# Power-law retention tail and the Weibull law of the weakest cell

## Result and conventions

A DRAM cell loses its stored charge through a thermally activated leak. In a tail cell a defect lowers the barrier of that leak by an energy $D\ge 0$, and the cell's retention time is

$$\tau = t_m\,e^{-D/k_BT}.$$

Here $t_m$ is the retention time without lowering, the same for all tail cells, $T$ is the absolute temperature and $k_B$ is Boltzmann's constant. The lowering differs from cell to cell. It is drawn independently for each cell from the density

$$p(D)=\frac{1}{E_0}\,e^{-D/E_0},\qquad D\ge 0,$$

whose mean is $E_0$. The ratio of the two energies gets its own symbol:

$$\beta=\frac{k_BT}{E_0}.$$

Two statements follow.

1. **Tail.** The probability that a tail cell has failed by time $t$, which is the expected failed fraction of tail cells, is
$$F(t)=P(\tau\le t)=\left(\frac{t}{t_m}\right)^{\beta},\qquad 0\le t\le t_m.$$

2. **Minimum.** Let $\tau_{\min}$ be the shortest retention time among $N$ tail cells, and let
$$\theta_N=t_m\,N^{-1/\beta}=t_m\,N^{-E_0/k_BT}.$$
As $N\to\infty$, the ratio $\tau_{\min}/\theta_N$ tends in distribution to a Weibull variable of shape $\beta$ and scale 1:
$$P(\tau_{\min}>\theta_N x)\;\to\; e^{-x^{\beta}},\qquad x\ge 0.$$

For large $N$ the minimum is therefore described by a Weibull law with shape $k_BT/E_0$ and scale $\theta_N$. At finite $N$ the law is slightly different, and Route A gives both its form and a bound on the difference.

At 300 K with $E_0$ = 15 meV, the thermal energy is 25.9 meV and the shape is $\beta$ = 1.72.

## Route A: count the survivors

This route works with probabilities of events. It turns a condition on time into a condition on energy, multiplies survival probabilities, and takes a limit.

### Step A1: one cell

Take $0<t\le t_m$. Since $\tau$ decreases as $D$ grows, a short retention time means a large lowering:

$$\tau\le t\quad\Longleftrightarrow\quad D\ge k_BT\ln\frac{t_m}{t}.$$

The threshold on the right is not negative, so the probability is the integral of $p(D)$ above it:

$$F(t)=\int_{k_BT\ln(t_m/t)}^{\infty}\frac{e^{-D/E_0}}{E_0}\,dD
=\exp\!\left(-\frac{k_BT}{E_0}\ln\frac{t_m}{t}\right)
=\left(\frac{t}{t_m}\right)^{\beta}.$$

The exponential in the energy distribution and the exponential in the retention time combine into a power. The exponent is the ratio of their two energy scales.

### Step A2: $N$ cells

The minimum exceeds $t$ when every cell's retention time exceeds $t$. The cells are independent, so their survival probabilities multiply:

$$P(\tau_{\min}>t)=\bigl[1-F(t)\bigr]^N=\left[1-\left(\frac{t}{t_m}\right)^{\beta}\right]^N,\qquad 0\le t\le t_m.$$

This holds at every $N\ge 1$. For $t>t_m$ the survival probability is zero.

### Step A3: choose the time scale

The expected number of cells that have failed by time $t$ is $NF(t)$. Setting it to one defines the scale:

$$N\left(\frac{\theta_N}{t_m}\right)^{\beta}=1\quad\Longrightarrow\quad \theta_N=t_mN^{-1/\beta}.$$

Now put $t=\theta_Nx$ and write $y=x^{\beta}$. Then $F(\theta_Nx)=y/N$ as long as $y\le N$, and

$$P(\tau_{\min}>\theta_Nx)=\left(1-\frac{y}{N}\right)^N\;\to\;e^{-y}=e^{-x^\beta}.$$

This is the Weibull survival function.

### Step A4: bound the difference at finite $N$

For $0\le y\le N$, the inequality $1+v\le e^{v}$ with $v=-y/N$ gives the upper bound $(1-y/N)^N\le e^{-y}$. The same inequality with $v=y/N$ gives a lower bound:

$$1-\frac{y}{N}=e^{-y/N}\,e^{y/N}\left(1-\frac{y}{N}\right)\ge e^{-y/N}\left(1+\frac{y}{N}\right)\left(1-\frac{y}{N}\right)=e^{-y/N}\left(1-\frac{y^2}{N^2}\right).$$

Raise both sides to the power $N$ and apply Bernoulli's inequality, $(1-y^2/N^2)^N\ge 1-y^2/N$. The result is

$$0\le e^{-y}-\left(1-\frac{y}{N}\right)^N\le\frac{y^2e^{-y}}{N}.$$

For $y>N$ the finite-$N$ survival probability is zero. The difference is then $e^{-y}$, which is still below $y^2e^{-y}/N$ because $y^2/N>N\ge1$.

The function $y^2e^{-y}$ has derivative $y(2-y)e^{-y}$ and its maximum at $y=2$. Hence the Weibull survival probability differs from the finite-$N$ one by at most

$$\frac{4}{e^{2}N}$$

at any time. This completes Route A.

## Route B: add the energy gaps

This route works with the largest lowering itself. It builds that energy as a sum of independent gaps, computes averages of powers of the retention time, and identifies the distributions from those averages.

### Step B1: one cell

Write $D=E_0\xi$, where $\xi$ has density $e^{-\xi}$ on $\xi\ge0$. Such a variable is called a unit exponential. The reduced retention time is

$$u=\frac{\tau}{t_m}=e^{-\xi/\beta},\qquad 0<u\le1.$$

For a complex number $s$ with real part above $-\beta$, the average of $u^s$ is

$$\langle u^s\rangle=\int_0^\infty e^{-s\xi/\beta}e^{-\xi}\,d\xi=\frac{1}{1+s/\beta}=\frac{\beta}{\beta+s}.$$

The same function of $s$ can be written as an integral over the unit interval:

$$\frac{\beta}{\beta+s}=\int_0^1u^s\,\beta u^{\beta-1}\,du.$$

For $s=i\omega$ with real $\omega$, the average $\langle u^{i\omega}\rangle$ is the characteristic function of $\ln u$. A characteristic function determines its distribution, so $u$ has density $\beta u^{\beta-1}$ on the unit interval. Integration from 0 to $t/t_m$ gives $F(t)=(t/t_m)^\beta$, the first statement.

### Step B2: the largest lowering as a sum

The shortest retention time belongs to the largest lowering:

$$\tau_{\min}=t_m\,e^{-M_N/\beta},\qquad M_N=\max(\xi_1,\dots,\xi_N).$$

Raise a level $z$ from zero and watch the cells whose $\xi$ still lies above it. A unit exponential has no memory:

$$P(\xi>z+g\mid\xi>z)=\frac{e^{-(z+g)}}{e^{-z}}=e^{-g}.$$

Suppose $j$ cells remain above the level. Their excesses over it are $j$ independent unit exponentials. The gap to the next cell is the smallest of these excesses, and it exceeds $g$ with probability $(e^{-g})^j=e^{-jg}$. The gap therefore has the law of $\eta_j/j$, where $\eta_j$ is a unit exponential.

When the level reaches that cell, the other $j-1$ cells are known to lie above it and nothing more is known about them. Their new excesses are again independent unit exponentials, whatever the earlier gaps were. The argument repeats with $j-1$ cells. Ties have probability zero.

The level passes the last cell after gaps with $j=N,N-1,\dots,1$, so in distribution

$$M_N=\sum_{j=1}^{N}\frac{\eta_j}{j},\qquad \eta_1,\dots,\eta_N\ \text{independent unit exponentials}.$$

This is Rényi's representation of the largest of $N$ exponentials.

### Step B3: averages of powers of the minimum

Let $a=s/\beta$. The average of an exponential of a sum of independent terms is a product, and each factor is of the type found in Step B1:

$$\left\langle\left(\frac{\tau_{\min}}{t_m}\right)^{s}\right\rangle
=\prod_{j=1}^N\left\langle e^{-a\eta_j/j}\right\rangle
=\prod_{j=1}^N\frac{1}{1+a/j}
=\frac{N!}{(1+a)(2+a)\cdots(N+a)}.$$

In terms of the gamma function this is

$$\left\langle\left(\frac{\tau_{\min}}{t_m}\right)^{s}\right\rangle=\frac{\Gamma(N+1)\,\Gamma(1+a)}{\Gamma(N+1+a)}.$$

With $s=1$ it gives the mean shortest retention time at any $N$.

### Step B4: the limit

Gauss's product formula for the gamma function reads

$$\Gamma(1+a)=\lim_{N\to\infty}\frac{N!\,N^{a}}{(1+a)(2+a)\cdots(N+a)}.$$

The fraction is the average from Step B3 multiplied by $N^a=(N^{1/\beta})^s$. This fixes the scaling of the minimum. For $X_N=N^{1/\beta}\,\tau_{\min}/t_m=\tau_{\min}/\theta_N$,

$$\langle X_N^{\,s}\rangle\to\Gamma\!\left(1+\frac{s}{\beta}\right).$$

It remains to recognise the limit. A Weibull variable $X$ of shape $\beta$ and scale 1 has density $\beta x^{\beta-1}e^{-x^\beta}$. With $y=x^\beta$,

$$\langle X^s\rangle=\int_0^\infty x^s\,\beta x^{\beta-1}e^{-x^\beta}\,dx=\int_0^\infty y^{s/\beta}e^{-y}\,dy=\Gamma\!\left(1+\frac{s}{\beta}\right).$$

The two functions agree. For $s=i\omega$ they are characteristic functions of logarithms, so the characteristic function of $\ln X_N$ tends to that of $\ln X$ at every real $\omega$. By Lévy's continuity theorem $\ln X_N$ tends to $\ln X$ in distribution. The exponential function is continuous, so $X_N$ tends to $X$ in distribution as well. This completes Route B.

## What each route assumes

### Premises of both routes

- **A fixed lowering per cell.** Each cell keeps one value of $D$ during the period considered. A cell with variable retention time, which switches between several values of $D$, is outside this premise.
- **One exponential law.** All tail cells share the same $E_0$, $T$ and $t_m$.
- **Independence.** Suppose instead that the cells form $N/g$ independent groups, each with $g$ cells of identical lowering. The minimum is then that of $N/g$ independent draws, and the scale becomes $t_m(N/g)^{-1/\beta}$. It is longer by the factor $g^{1/\beta}$.
- **No upper limit on $D$.** Suppose the lowering is capped at the barrier height $E_b$, so that $D$ is replaced by the smaller of $D$ and $E_b$. The minimum changes if at least one cell has $D>E_b$. The probability of that is at most $Ne^{-E_b/E_0}$, which bounds the change in the probability of any event that concerns the minimum.

### What Route A needs

For the limit, Route A needs the failed fraction at short times alone. Suppose that, as $t\to0$,

$$\frac{F(t)}{(t/t_m)^{\beta}}\to c,\qquad c>0.$$

Then $NF(\theta_Nx)\to cx^\beta$ at fixed $x$, and $[1-F(\theta_Nx)]^N\to e^{-cx^\beta}$. The shape is unchanged and the scale becomes $t_m(cN)^{-1/\beta}$. Two cases are useful.

- **Tail cells mixed with main cells.** Let $N$ count all cells, let each be a tail cell with probability $f$, and let all main cells hold their data longer than some fixed positive time. At shorter times $F(t)=f(t/t_m)^\beta$, so $c=f$. The scale depends on the expected number of tail cells, $fN$.
- **A spread of unlowered retention times.** Let $\tau=A\,e^{-D/k_BT}$, where $A$ varies from cell to cell, is independent of $D$ and has a positive lower bound. For $t$ below that bound, averaging Step A1 over $A$ gives $F(t)=t^\beta\langle A^{-\beta}\rangle$. With $t_m$ now any fixed reference time, $c=t_m^\beta\langle A^{-\beta}\rangle$.

The finite-$N$ formula and the bound in Steps A2 to A4 use the full power law up to $t_m$, and so the exponential law from $D=0$ upward.

### What Route B needs

Route B uses the exponential law at every energy from $D=0$ upward, because the lack of memory is invoked at each gap, starting with the first. It also relies on three theorems: a characteristic function determines its distribution, Gauss's product converges to the gamma function, and Lévy's continuity theorem holds.

In return it yields the averages of powers of $\tau_{\min}$ at every finite $N$. They exist for real $s>-\beta$, where each factor of the product is finite. The steps given here provide no bound on the distance between the finite-$N$ distribution and its limit. That bound comes from Route A.

## Numbers for a model DRAM

The model takes an assumed unlowered retention time $t_m$ = 100 s and an assumed number of tail cells $N$ = 100000. The Weibull scale is then $\theta_N$ = 126 ms. The mean shortest retention time from Step B3 is 112 ms. The bound of Step A4 on the error in the survival probability is 5.4 × 10⁻⁶.

The table repeats the calculation for several assumed numbers of tail cells. Its last column is the Weibull probability that at least one cell fails within an assumed refresh interval of 64 ms.

| Tail cells $N$ | $E_0\ln N$ (meV) | Scale $\theta_N$ (s) | Probability of a failure |
|---|---|---|---|
| 1000 | 104 | 1.82 | 0.00313 |
| 10000 | 138 | 0.478 | 0.0308 |
| 100000 | 173 | 0.126 | 0.269 |
| 1000000 | 207 | 0.0330 | 0.956 |

Each tenfold increase in $N$ shortens the scale by the factor $10^{1/\beta}$ = 3.80.

**Refresh interval for a chosen risk.** Setting the Weibull failure probability equal to $q$ and solving for time gives

$$t_q=\theta_N\bigl[-\ln(1-q)\bigr]^{1/\beta}.$$

For an assumed risk $q$ = 0.01 and $N$ = 100000, the interval is 8.70 ms.

The Weibull probability that at least one cell fails is plotted against the refresh interval for the four values of $N$ in the table, with $T$ = 300 K, $E_0$ = 15 meV and $t_m$ = 100 s held fixed. At low probability the curves are parallel straight lines of slope $\beta$ on the logarithmic axes, and each tenfold increase in $N$ moves the curve to shorter times by the same factor. The marked lines show the refresh interval of 64 ms used in the table and the risk $q$ = 0.01, which the curve for $N$ = 100000 reaches at $t_q$.

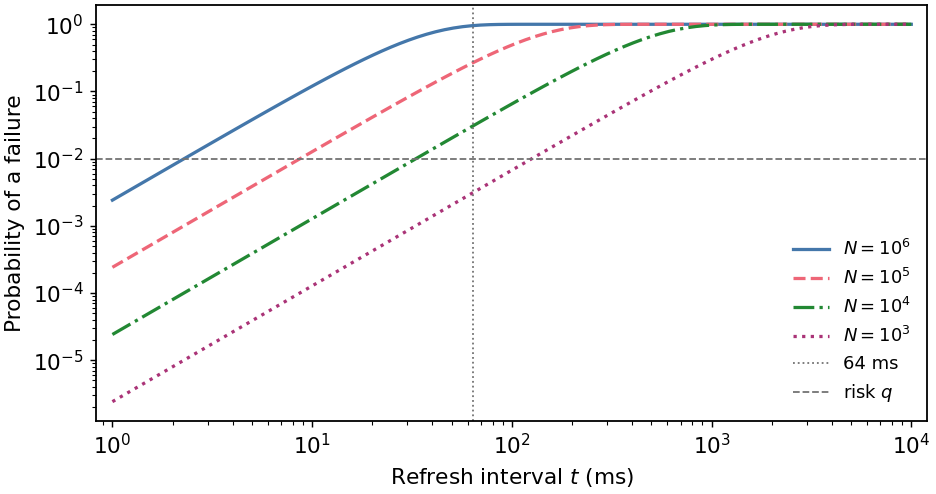

**Reading $E_0$ from a slope.** The tail obeys $\ln F=\beta\ln(t/t_m)$. The Weibull survival probability $S$ obeys $\ln(-\ln S)=\beta\ln(t/\theta_N)$. Plotted against $\ln t$, both are straight lines of slope $\beta$. The failed fraction within one array and the spread of minima across many equal arrays thus give the same $E_0=k_BT/\beta$.

**Activation energy of the scale.** Let $t_m=t_0e^{E_b/k_BT}$, with $t_0$, $E_b$ and $E_0$ independent of temperature. Then

$$\theta_N=t_0\exp\!\left(\frac{E_b-E_0\ln N}{k_BT}\right).$$

The scale is activated with the energy $E_b-E_0\ln N$, the barrier of a cell whose lowering is $E_0\ln N$. For an assumed barrier $E_b$ = 0.6 eV and $N$ = 100000, this energy is 427 meV. With the same barrier, the bound $Ne^{-E_b/E_0}$ on the effect of capping the lowering is 4.2 × 10⁻¹³.